ANDREEV REFLECTION AT A CLEAN NS INTERFACE: COMMENTS ON THE MATCHING

The statement under comment

An electron of energy E, measured from the chemical potential of the superconductor, meets a clean NS interface at normal incidence. To leading order in E/E_F and Δ/E_F the amplitude of the reflected hole is

r_he = exp[−i arccos(E/Δ) − iφ] for 0 ≤ E < Δ,
r_he = {[E − √(E² − Δ²)]/Δ} exp(−iφ) for E > Δ.

Premises. A two-dimensional electron gas in InGaAs fills the plane. Its half x > 0 is covered by Nb, and the model lets a singlet s-wave pair potential Δ exp(iφ), with Δ > 0, act on the gas there. The half x < 0 has no pair potential. Mass m and Fermi energy E_F are the same on both sides, the band is parabolic, and there is no interface barrier, magnetic field, spin-orbit coupling or disorder. With ξ = −(ħ²/2m) d²/dx² − E_F, the Bogoliubov-de Gennes equations for the electron part f and the hole part g are

ξf + Δ exp(iφ) g = E f,
Δ exp(−iφ) f − ξg = E g.

Time dependence is exp(−iEt/ħ). Further, k_F = √(2mE_F)/ħ and v_F = ħk_F/m.

Comment 1. "The hole comes back with nearly the same wave vector"

In N a plane wave exp(ikx) gives ξ = ħ²k²/2m − E_F. Electrons have E = ξ and holes have E = −ξ, so

k_e = k_F √(1 + E/E_F), k_h = k_F √(1 − E/E_F).

The hole's group velocity is dE/d(ħk) = −ħk/m. A hole with wave vector +k_h therefore moves to the left, away from the interface.

With ε = E/E_F, the expansion √(1 + ε) − √(1 − ε) = ε + ε³/8 + … has no quadratic term. Since E_F = ħk_F v_F/2, the leading mismatch is

δk = k_e − k_h = k_F E/E_F = 2E/(ħv_F).

Comment 2. "Take the decaying solution in S"

For a plane wave in S the two equations require E² = ξ² + Δ². Below the gap ξ = ±iΩ with Ω = √(Δ² − E²), and

k₊ = k_F √(1 + iΩ/E_F), k₋ = k_F √(1 − iΩ/E_F).

The four candidates are exp(±ik₊x) and exp(±ik₋x). Because Im k₊ > 0 and Im k₋ < 0, the two that decay for x > 0 are exp(ik₊x) and exp(−ik₋x).

Their spinors follow from the equations. For ξ = +iΩ the first equation gives g/f = (E − iΩ) exp(−iφ)/Δ. For ξ = −iΩ the second gives f/g = (E − iΩ) exp(iφ)/Δ. With

a = (E − iΩ)/Δ,

the spinors are (1, a exp(−iφ)) for exp(ik₊x) and (a exp(iφ), 1) for exp(−ik₋x).

Above the gap ξ = ±√(E² − Δ²), and decay is replaced by outward motion. The group velocity is (ξ/E)ħk/m. It is positive for k = +k₊ with ξ > 0 and for k = −k₋ with ξ < 0. The same spinors result, now with a = [E − √(E² − Δ²)]/Δ.

Comment 3. "Matching gives r_he"

Both f and g obey second-order equations with finite coefficients, so values and slopes are continuous. That makes four conditions for four amplitudes. Write

x < 0: f = exp(ik_e x) + r_ee exp(−ik_e x), g = r_he exp(ik_h x),
x > 0: c (1, a exp(−iφ)) exp(ik₊x) + d (a exp(iφ), 1) exp(−ik₋x).

At x = 0 the values give

1 + r_ee = c + d a exp(iφ),
r_he = c a exp(−iφ) + d,

and the slopes, divided by i, give

k_e (1 − r_ee) = c k₊ − d a exp(iφ) k₋,
k_h r_he = c a exp(−iφ) k₊ − d k₋.

To leading order all four wave numbers equal k_F. The two hole conditions then differ only in the sign of d, so d = 0. The electron conditions become 1 + r_ee = c and 1 − r_ee = c, so r_ee = 0 and c = 1. What remains is

r_he = a exp(−iφ).

Normal reflection thus vanishes at this order as a result of the matching, without being assumed.

Comment 4. "Where the arccosine comes from, and its sign"

Below the gap |a|² = (E² + Ω²)/Δ² = 1. Set E/Δ = cos θ with 0 < θ ≤ π/2. Then Ω/Δ = sin θ and a = cos θ − i sin θ = exp(−iθ), with θ = arccos(E/Δ). The minus sign is fixed by the decay condition; the growing solution would give +iθ. At E = 0 the amplitude is −i exp(−iφ), and at E = Δ both branches give exp(−iφ).

Above the gap a is real and a² = [E − √(E² − Δ²)]/[E + √(E² − Δ²)]. The transmitted fraction of the quasiparticle current is therefore

1 − a² = 2√(E² − Δ²)/[E + √(E² − Δ²)].

Comment 5. "Corrections are small for Δ ≪ E_F"

Below the gap, put δ = E/(2E_F) and ω = Ω/(2E_F). To first order k_e, k_h, k₊ and k₋ are k_F times 1 + δ, 1 − δ, 1 + iω and 1 − iω. Adding the two electron conditions gives c = 1 + (δ − iω)/2. Subtracting the two hole conditions gives d = a exp(−iφ)(δ + iω)/2. Now δ − iω = aΔ/(2E_F) and δ + iω = a*Δ/(2E_F), with aa* = 1. Hence

r_ee = c − 1 + d a exp(iφ) = aΔ/(2E_F),
r_he = a exp(−iφ)(1 + δ).

The second modulus exceeds 1 because the hole is slower than the electron. Current conservation reads |r_ee|² + (k_h/k_e)|r_he|² = 1. The flux-normalised amplitude √(k_h/k_e) r_he has the factor (1 − δ)(1 + δ), which is 1 to first order. The probability of normal reflection starts at (Δ/2E_F)².

Comment 6. "The wave decays, yet current flows"

To leading order k₊ = k_F + iΩ/(ħv_F), so the amplitude in S falls as exp(−x/ℓ) with

ℓ = ħv_F/√(Δ² − E²).

Densities fall over ℓ/2. The quasiparticle current v_F(|f|² − |g|²) is zero. The charge current, in units of the electron charge, is v_F(|f|² + |g|²) = 2v_F exp(−2x/ℓ), since a hole has both charge and velocity reversed.

The Bogoliubov-de Gennes equations give the rate of change of this charge current as (2Δ/iħ)[exp(iφ) f*g − exp(−iφ) g*f] = −2v_F (2/ℓ) exp(−2x/ℓ), where Ω/ħ = v_F/ℓ was used. Its integral over x > 0 is −2v_F. Charge conservation then assigns the whole incoming charge current to the condensate deep in S.

Comment 7. "The subgap conductance doubles"

Take zero temperature, one spin-degenerate mode, and a bias V > 0 that raises the electrons of N by eV. Count excitations with E > 0, and count I as positive when electrons flow towards S. S then emits no quasiparticles, N sends in no holes, and incoming electrons fill 0 < E < eV at a rate 2dE/h. Each brings one electron charge, and a reflected hole adds another. With r_ee = 0,

I = (2e/h) ∫₀^{eV} (1 + |r_he|²) dE,
dI/dV = (2e²/h)[1 + |r_he(eV)|²].

With Δ = 0 there is no hole reflection and the value is 2e²/h. For eV < Δ, where |r_he| = 1, it is twice as large.

Comment 8. "The phase depends on where it is read"

The amplitude r_he compares hole and electron at x = 0. At x = −L their ratio is

r_he exp(−ik_h L)/exp(−ik_e L) = r_he exp(iδk L).

The mismatch thus adds a phase 2EL/(ħv_F), which vanishes at E = 0.

Numerical illustration: the InGaAs gas with Nb on one half

The model uses an assumed mass of 0.045 free-electron masses, an assumed sheet density n = 10¹² cm⁻² in one spin-degenerate subband, and an assumed pair potential Δ = 1.0 meV under the Nb. The electron has E = 0.6 meV, and φ = 0.

From k_F = √(2πn) follow k_F = 0.251 nm⁻¹, E_F = 53.2 meV and v_F = 6.45 × 10⁵ m/s. The results are:

- Momentum mismatch: δk = 2E/(ħv_F) = 2.83 µm⁻¹. The relative phase grows by π over π/δk = 1.11 µm.
- Reflection phase at the interface: −arccos(E/Δ) = −0.927 rad.
- Phase read at L = 200 nm: the mismatch adds 0.565 rad, which leaves −0.362 rad.
- Decay length of the amplitude under the Nb: ℓ = 531 nm.
- Normal reflection, from the four matching conditions solved with the unexpanded wave numbers: |r_ee|² = 8.83 × 10⁻⁵.

For this model the electron is therefore reflected almost entirely as a hole, whose wave vector is smaller than the electron's by the fraction δk/k_F = 0.0113.

Compared at the interface and at the distances L = 200 nm and 500 nm from it, the phase of the hole relative to the electron is the same at E = 0, namely −π/2, and differs more and more as E rises. It is plotted against energies below the gap, with Δ = 1.0 meV, φ = 0 and the mass and sheet density of the model held fixed. At the interface the phase stays negative over the plotted range, while at both distances the mismatch carries it through zero.

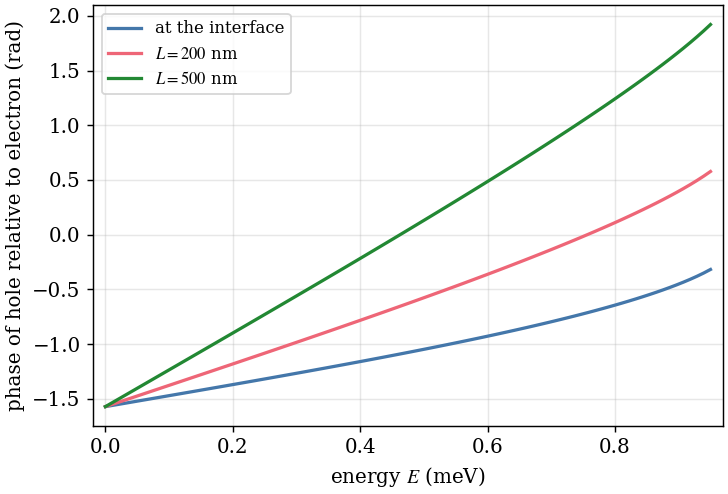

